Substrate-current lifetime law from the lucky-electron model

An electron that crosses the high-field region at the drain end of an n-channel transistor gains energy between collisions. In the lucky-electron model, an electron that flies far enough without a collision reaches the threshold for impact ionisation, which feeds the substrate current, or the threshold for breaking a bond at the gate-oxide interface, which leaves an interface trap. Both rates depend on the same field. Eliminating that field between them gives the lifetime of the transistor in terms of its currents.

1. Premises and conventions

The elementary charge is q, and currents and fields are magnitudes. The coordinate x runs along the channel from source to drain, and W is the channel width. The drain current I_d is the electron current that the channel delivers to the high-field region. The substrate current I_sub is the hole current at the substrate contact. The bias is constant in time.

P1. Field. The high-field region is a zone of length ℓ and width W in which the lateral field has the uniform value E_m, the peak field of the channel. The bias changes E_m but not ℓ. No pairs or traps are created outside the zone.

P2. Collisions. An electron moves along x towards the drain. In each element dx it collides with probability dx/λ, whatever its energy and history. Each collision removes all of its kinetic energy, and thermal energy is set to zero. The same mean free path λ applies to both processes.

P3. Local distribution. At every point of the zone the electrons have the energy distribution that the field E_m would set up if it extended indefinitely upstream.

P4. Impact ionisation. A collision at a kinetic energy of at least φ_i creates an electron–hole pair with constant probability p_i, and a collision at lower energy creates none. Every hole reaches the substrate contact and every secondary electron the drain, without creating further pairs or traps. No other current flows to the substrate.

P5. Trap creation. A collision at a kinetic energy of at least φ_it, with φ_it > φ_i, creates a trap with probability p_it f(N), and a collision at lower energy creates none. Here N is the number of created traps per unit interface area. The constant p_it includes the chance that the collision takes place at the interface. The function f describes the effect of existing damage. It is continuous, positive over the range of N considered and independent of bias, with f(0) = 1. Traps do not anneal.

P6. Failure criterion. The device starts with N = 0, and its lifetime τ is the time at which N reaches a fixed value N_c. Up to that time the damage leaves I_d and E_m unchanged.

The quantities ℓ, λ, φ_i, φ_it, p_i, p_it and N_c and the function f are the same for all biases and widths that are compared.

2. The probability of reaching a given energy

Let S(s) be the probability that an electron covers a distance s without colliding. To cover s + ds it must first cover s and then escape collision in ds. By P2 these events are independent, so S(s + ds) = S(s)(1 − ds/λ). Hence dS/ds = −S/λ, and with S(0) = 1,

S(s) = exp(−s/λ).  (1)

Now consider an electron at a point x. The distance back to its last collision exceeds s if and only if no collision occurred between x − s and x, which has probability S(s). That distance therefore has the probability density −dS/ds = (1/λ) exp(−s/λ).

By P2 the electron left its last collision with zero kinetic energy, and by P3 it has been accelerated by the field E_m ever since. Its kinetic energy is ε = qE_m s. Changing the variable from s to ε, with ds = dε/(qE_m), gives the energy density

g(ε) = (1/ε_0) exp(−ε/ε_0),  ε_0 = qλE_m.  (2)

The mean energy ε_0 is the work done by the field over one mean free path. Since the chance of colliding in the next element dx does not depend on energy, (2) is also the distribution of energies with which collisions occur. The fraction of collisions at an energy of at least φ is the integral of g from φ to infinity:

P(φ) = exp(−φ/(qλE_m)).  (3)

This equals S(d) with d = φ/(qE_m), the length of free flight needed to gain the energy φ.

Define the reduced ionisation threshold u and the threshold ratio m by

u = φ_i/(qλE_m),  m = φ_it/φ_i.  (4)

Then P(φ_i) = exp(−u) and P(φ_it) = exp(−mu). The field enters through u, while m is a constant greater than 1.

3. The substrate current

The number of electrons entering the zone per unit time is I_d/q. Each makes on average ℓ/λ collisions there, as follows from integrating dx/λ over the zone. The total collision rate is

R = (I_d/q)(ℓ/λ).  (5)

A fraction P(φ_i) of these collisions lies above the ionisation threshold, and a fraction p_i of those creates a pair. By P4 each pair delivers a charge q to the substrate contact, so I_sub = q p_i R P(φ_i). The ratio of the two currents is

r = I_sub/I_d = A exp(−u),  A = p_i ℓ/λ.  (6)

The constant A does not depend on bias. The ratio r rises monotonically with the field, so for 0 < r < A it determines the field: E_m = φ_i/[qλ ln(A/r)].

4. Trap growth and the time to failure

By P5 traps are created in the zone at the rate p_it f(N) R P(φ_it). They are spread uniformly over the area Wℓ. Dividing by this area and inserting (5) cancels ℓ:

dN/dt = G f(N),  G = [p_it/(qλ)] (I_d/W) exp(−mu).  (7)

The initial generation rate G is proportional to the current per unit width, and by P6 it is constant in time. The variables in (7) can therefore be separated. Integration from N = 0 at t = 0 gives

J(N) = Gt,  where J(N) = ∫ dN′/f(N′) from 0 to N.  (8)

Since f is positive, J increases with N, and (8) assigns one time to each trap density. For example, if the interface offers N_0 breakable bonds per unit area and the probability of breaking one is proportional to the number still intact, then f = 1 − N/N_0. In that case J = −N_0 ln(1 − N/N_0) and N(t) = N_0[1 − exp(−Gt/N_0)], and the criterion must satisfy N_c < N_0.

For any admissible f, write J_c = J(N_c), a constant that does not depend on bias. Setting N = N_c in (8) gives τ = J_c/G, or

τ = (qλJ_c/p_it) (W/I_d) exp(mu).  (9)

5. Elimination of the field

The same u appears in (6) and (9), because the two processes share λ and E_m. Equation (6) gives exp(u) = A/r, and raising this to the power m gives

exp(mu) = A^m r^(−m).  (10)

Substituting (10) into (9) yields the lifetime law

τ = C (W/I_d) (I_sub/I_d)^(−m),  m = φ_it/φ_i,  (11)

with the bias-independent coefficient

C = qλJ_c A^m/p_it.  (12)

Since J_c is a number per unit area and A and p_it are pure numbers, C has the dimension of charge per length. The law holds under P1 to P6. The peak field has dropped out. The mean free path, the zone length, the two probabilities, the growth function and the failure criterion enter through C and leave the exponent unchanged.

6. Consequences

Equation (11) states that τI_d/W depends on bias through r alone. On logarithmic axes, the points for all biases and widths lie on one straight line of slope −m.

Written as τ = C W I_d^(m−1) I_sub^(−m), the law shows that at fixed I_sub a larger drain current lengthens the lifetime. The larger current lowers r and hence the inferred field, and the fall of P(φ_it) outweighs the greater number of electrons. By P4 the drain terminal carries I_d + I_sub. Inserting that terminal current in place of I_d multiplies the computed lifetime by (1 + r)^(m−1), which tends to 1 as r tends to 0.

For one device at a stress bias 1 and an operating bias 2, C and W cancel:

τ_2/τ_1 = (I_d1/I_d2) (r_1/r_2)^m.  (13)

One lifetime reading and the currents at the two biases thus give the operating lifetime. By (13), a change δm in the exponent multiplies the projection by (r_1/r_2)^δm.

Because τ falls monotonically with I_sub at fixed I_d, a required lifetime τ_req is met when

I_sub ≤ I_d [CW/(I_d τ_req)]^(1/m).  (14)

The role of the shared mean free path and field can be seen by giving trap creation its own values λ′ and E′, with λ′E′ = κλE_m and κ independent of bias. The exponential in (9) becomes exp(mu/κ), and the same elimination gives a power law with exponent m/κ. Identifying the slope with the ratio of the thresholds therefore requires κ = 1.

7. Electrons that enter the zone at rest

To find what P3 contributes, replace it by the premise that electrons enter the zone at x = 0 with zero kinetic energy. No electron then has the energy φ before it reaches x = d = φ/(qE_m). Beyond that point it has at least this energy if and only if it has not collided over the last distance d. The fraction above threshold is thus zero for x < d and is given by (3) for x > d.

Ionisation is now confined to a length ℓ − φ_i/(qE_m) = λ(Λ − u), where Λ = ℓ/λ. Equation (6) becomes

r = A (1 − u/Λ) exp(−u).  (15)

Traps form if mu < Λ, that is, if qE_m ℓ > φ_it. In the part of the zone beyond x = φ_it/(qE_m) their local density obeys (7), so (9) still gives the time at which it reaches N_c. Solving (15) for exp(u) and substituting in (9) gives

τ = C (W/I_d) r^(−m) (1 − u/Λ)^m.  (16)

As mu/Λ = φ_it/(qE_m ℓ), equation (11) is recovered when the energy drop across the zone is large compared with φ_it. At finite Λ, if traps form at both biases, the projection (13) is multiplied by

K = [(Λ − u_2)/(Λ − u_1)]^m,  (17)

where u_1 and u_2 solve (15) at the two biases. The right side of (15) decreases with u for 0 < u < Λ, so r_2 < r_1 implies u_2 > u_1 and K < 1. Provided mu_2 < Λ, so that traps still form at the lower field, a projection to that field by (13) therefore gives a longer lifetime than the model with entry at rest.

8. Numerical illustration

Take a model silicon n-channel transistor of width W = 10 µm with assumed thresholds φ_it = 3.7 eV and φ_i = 1.3 eV. The ionisation threshold exceeds the room-temperature band gap of silicon, 1.12 eV (compiled value, Wing 2021), as energy conservation requires for the creation of a pair. The exponent is

m = 3.7/1.3 = 2.85.

Suppose that a stress test gives I_d1 = 5 mA, a substrate current of 100 µA and a lifetime τ_1 = 10000 s. Then r_1 = 0.020, and (11) fixes

C = τ_1 (I_d1/W) r_1^m = 73.0 A s/m.

At the operating bias let I_d2 = 3 mA and the substrate current be 3 µA, so that r_2 = 0.0010. In (13) the drain currents contribute a factor of 1.67 and the current ratios a factor of 5050. The projected lifetime is

τ_2 = 8.41 × 10⁷ s = 2.66 years.

Raising m by 0.1 would multiply this projection by 1.35. For a required lifetime of 10 years at the same drain current, (14) limits the substrate current to 1.89 µA.

To follow the same case through the field, assume λ = 8 nm, ℓ = 200 nm and p_i = 0.1, so that A = 2.5. Equation (6) gives peak fields of 3.37 × 10⁵ V/cm under stress and 2.08 × 10⁵ V/cm in operation. The mean energies ε_0 are 0.269 eV and 0.166 eV, and the fractions of collisions above φ_it are 1.08 × 10⁻⁶ and 2.13 × 10⁻¹⁰. Assume further f = 1 − N/N_0 with N_0 = 10¹² cm⁻² and N_c = 10¹¹ cm⁻². Equation (12) then gives p_it = 2.51 × 10⁻¹³ for this model, and (9) at the operating field returns 8.41 × 10⁷ s, the lifetime projected from the currents.

If the electrons instead enter the zone at rest, the same current ratios inserted in (15) give u_1 = 4.62 and u_2 = 7.47. Both satisfy mu < Λ = 25, so traps form at both biases. Equation (17) gives K = 0.65, and the projected lifetime of the model device is 1.74 years, against 2.66 years from the substrate-current law (11).

The projected lifetime τ_2 is plotted against the operating substrate current on logarithmic axes, at fixed I_d2 = 3 mA and with both models matched to the same stress test. The law (11) is a straight line of slope −m = −2.85, which crosses the required lifetime of 10 years at 1.89 µA. The curve for entry at rest lies below it by the factor K, and the gap widens as the substrate current falls and the projection reaches further from the stress condition.

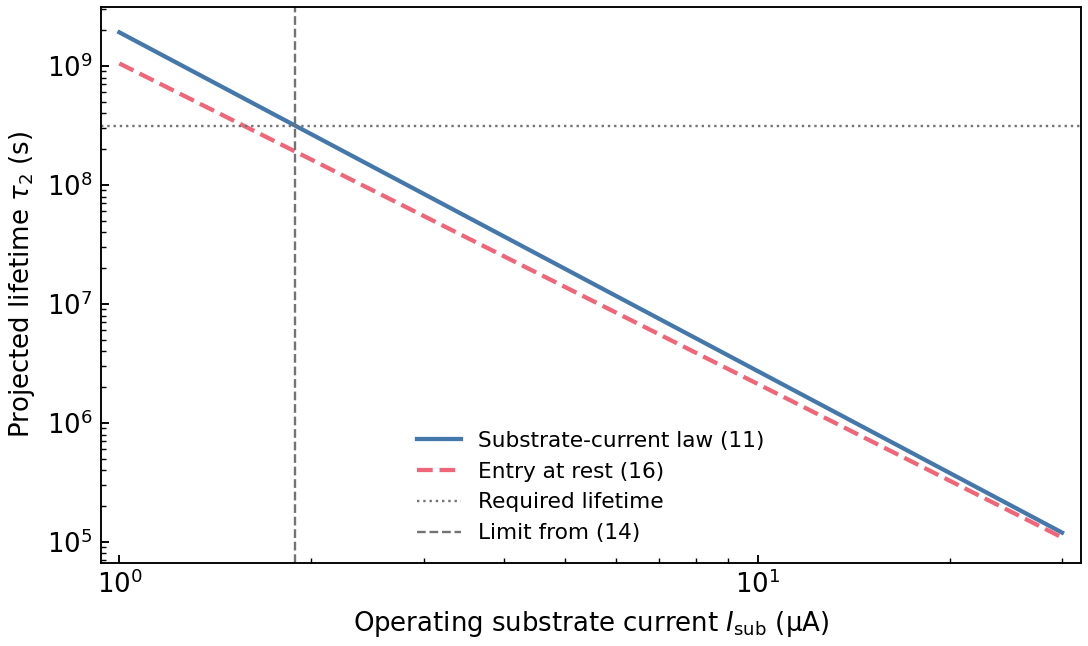

